# Notes: inferring charge density and cutoff from potential fluctuations in Al₂O₃ on Ge

**Data.** I have two capacitors, Al₂O₃ on Ge, held at the same band bending in weak depletion. The readings are made up for this exercise and rounded as data are. Here $\sigma$ is the standard deviation of the interface potential.

| | oxide thickness (nm) | $\sigma$ (mV) |
|---|---|---|
| capacitor 1 | 20 | 15.0 |
| capacitor 2 | 4 | 10.4 |

Each $\sigma$ has an independent standard error of 0.2 mV. The depletion and interface-trap capacitances per area sum to $C_r=C_D+C_{it}=$ 0.50 ± 0.05 µF/cm², common to both capacitors. For Ge I take the compiled static dielectric constant 16.2 (Ioffe Institute). For the oxide film I assume 8.

**Wanted.** I want the areal density $N$ of fixed interface charges and the short-distance cutoff $K$, a wavenumber. I assume that both capacitors share them.

## Model

The charges have magnitude $q$ and either sign. Each sign is placed as an independent Poisson process, and $N$ is the total density. The fluctuation of the sheet charge about its mean then obeys

$$\langle\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')\rangle=q^2N\,\delta(\mathbf r-\mathbf r').$$

Let $\epsilon=\epsilon_s+\epsilon_{ox}$, with absolute permittivities, and $C_i=\epsilon_{ox}/t_i+C_r$. A short-wave potential decays as $e^{-k|z|}$ into both media, so its sheet charge is $\epsilon k\psi_k$. A uniform potential shift needs $C_i\psi$. As the model's linear response I take the sum of the two at every $k$:

$$\psi_k=\frac{\delta\rho_k}{\epsilon k+C_i}=\frac{\delta\rho_k}{\epsilon\,(k+k_i)},\qquad k_i=\frac{C_i}{\epsilon}.$$

With the Fourier measure $d^2k/(2\pi)^2$ and modes above $K$ dropped,

$$\sigma_i^2=\frac{q^2N}{2\pi\epsilon^2}\int_0^K\frac{k\,dk}{(k+k_i)^2}=\frac{q^2N}{2\pi\epsilon^2}\,F(x_i),$$

$$F(x)=\ln(1+x)-\frac{x}{1+x},\qquad x_i=\frac{K}{k_i}.$$

## Can two readings fix two unknowns?

I divide the variances to remove $N$:

$$R=\frac{\sigma_1^2}{\sigma_2^2}=\frac{F(K/k_1)}{F(K/k_2)}.$$

Uniqueness needs the logarithmic slope

$$g(x)=\frac{d\ln F}{d\ln x}=\frac{x^2}{(1+x)^2F(x)},\qquad \frac{d\ln g}{d\ln x}=\frac{2}{1+x}-g.$$

The second expression is negative if $F<x^2/[2(1+x)]$. Both sides of this inequality vanish at $x=0$, and the right side minus the left has derivative $x^2/[2(1+x)^2]>0$. So $g$ falls with $x$.

The thicker oxide has the smaller $k_i$, hence $x_1>x_2$ and $g_1<g_2$. Therefore $d\ln R/d\ln K=g_1-g_2<0$. As $K$ runs from 0 to infinity, $R$ falls from $(k_2/k_1)^2$ to 1, because $F\to x^2/2$ at small $x$ and $F/\ln x\to1$ at large $x$. Any $R$ between these bounds gives one $K$.

The step from a variance ratio to a single cutoff can be read from the plot of $R=F(K/k_1)/F(K/k_2)$ against $K$, with the permittivities above, oxide thicknesses of 20 and 4 nm, and $C_r=$ 0.50 µF/cm² held fixed. The curve falls steadily between the two bounds and crosses the ratio from my readings only once, at $K=$ 0.303 nm⁻¹.

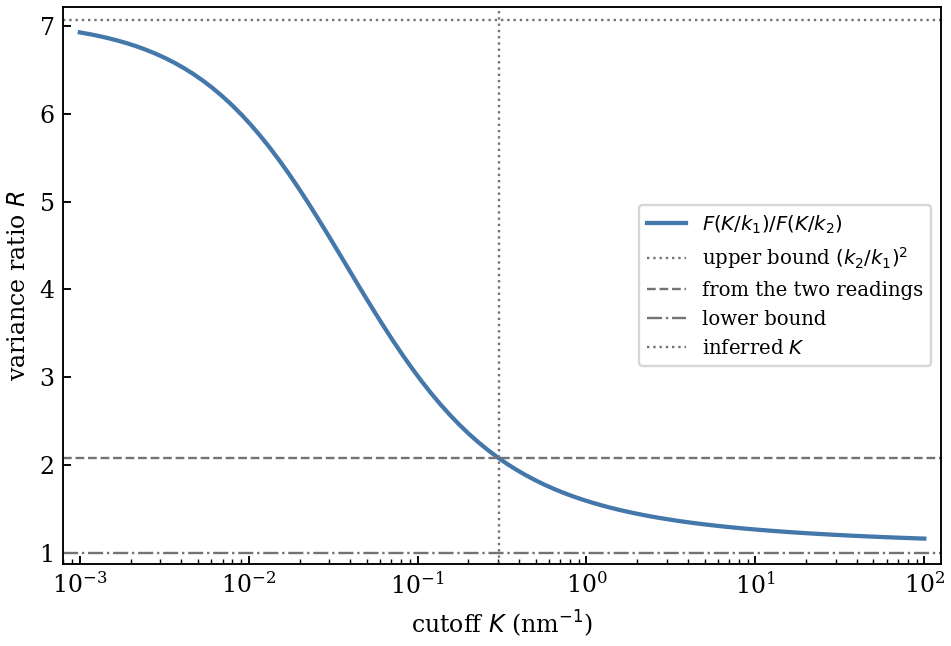

My data give $R=$ 2.08, between 1 and 7.07.

## Inversion

The screening wavenumbers are $k_1=$ 0.0399 nm⁻¹ and $k_2=$ 0.106 nm⁻¹. Solving the ratio equation numerically gives $x_1=$ 7.60 and $x_2=$ 2.86, so

$$K=x_1k_1,\qquad N=\frac{2\pi\epsilon^2\sigma_1^2}{q^2F(x_1)}.$$

- $K=$ 0.303 nm⁻¹, or $1/K=$ 3.30 nm
- $N=$ 1.99 × 10¹¹ cm⁻²

## How the data errors carry through

Write $v_i=2\,\delta\sigma_i/\sigma_i$ and $c_i=\delta C_r/C_i$. To first order, with the permittivities and thicknesses held fixed,

$$v_i=\delta\ln N+g_i(\delta\ln K-c_i).$$

Solving the pair gives

$$\delta\ln K=\frac{v_1-v_2+g_1c_1-g_2c_2}{g_1-g_2},$$

$$\delta\ln N=\frac{g_1v_2-g_2v_1+g_1g_2(c_2-c_1)}{g_1-g_2}.$$

Here $g_1=$ 0.616 and $g_2=$ 0.900. The small difference in the denominator amplifies the errors: a 1% rise in $\sigma_1$ alone changes $K$ by −7.03% and $N$ by 6.33%.

The errors in $\sigma_1$, $\sigma_2$ and $C_r$ are independent, so I add their contributions in quadrature. The common $C_r$ error must first be combined across the two capacitors, as the formulas do.

| relative standard error | from $\sigma_1,\sigma_2$ (%) | from $C_r$ (%) | total (%) |
|---|---|---|---|
| $K$ | 16.4 | 5.70 | 17.4 |
| $N$ | 11.9 | 7.11 | 13.8 |

The correlation coefficient of $\delta\ln K$ and $\delta\ln N$ is −0.965. Its negative sign means that an overestimated cutoff tends to accompany an underestimated density.

**Result.** $K=$ 0.303 ± 0.053 nm⁻¹ and $N=$ (1.99 ± 0.28) × 10¹¹ cm⁻². These are parameters of the model, conditional on its response law and on the assumed oxide permittivity.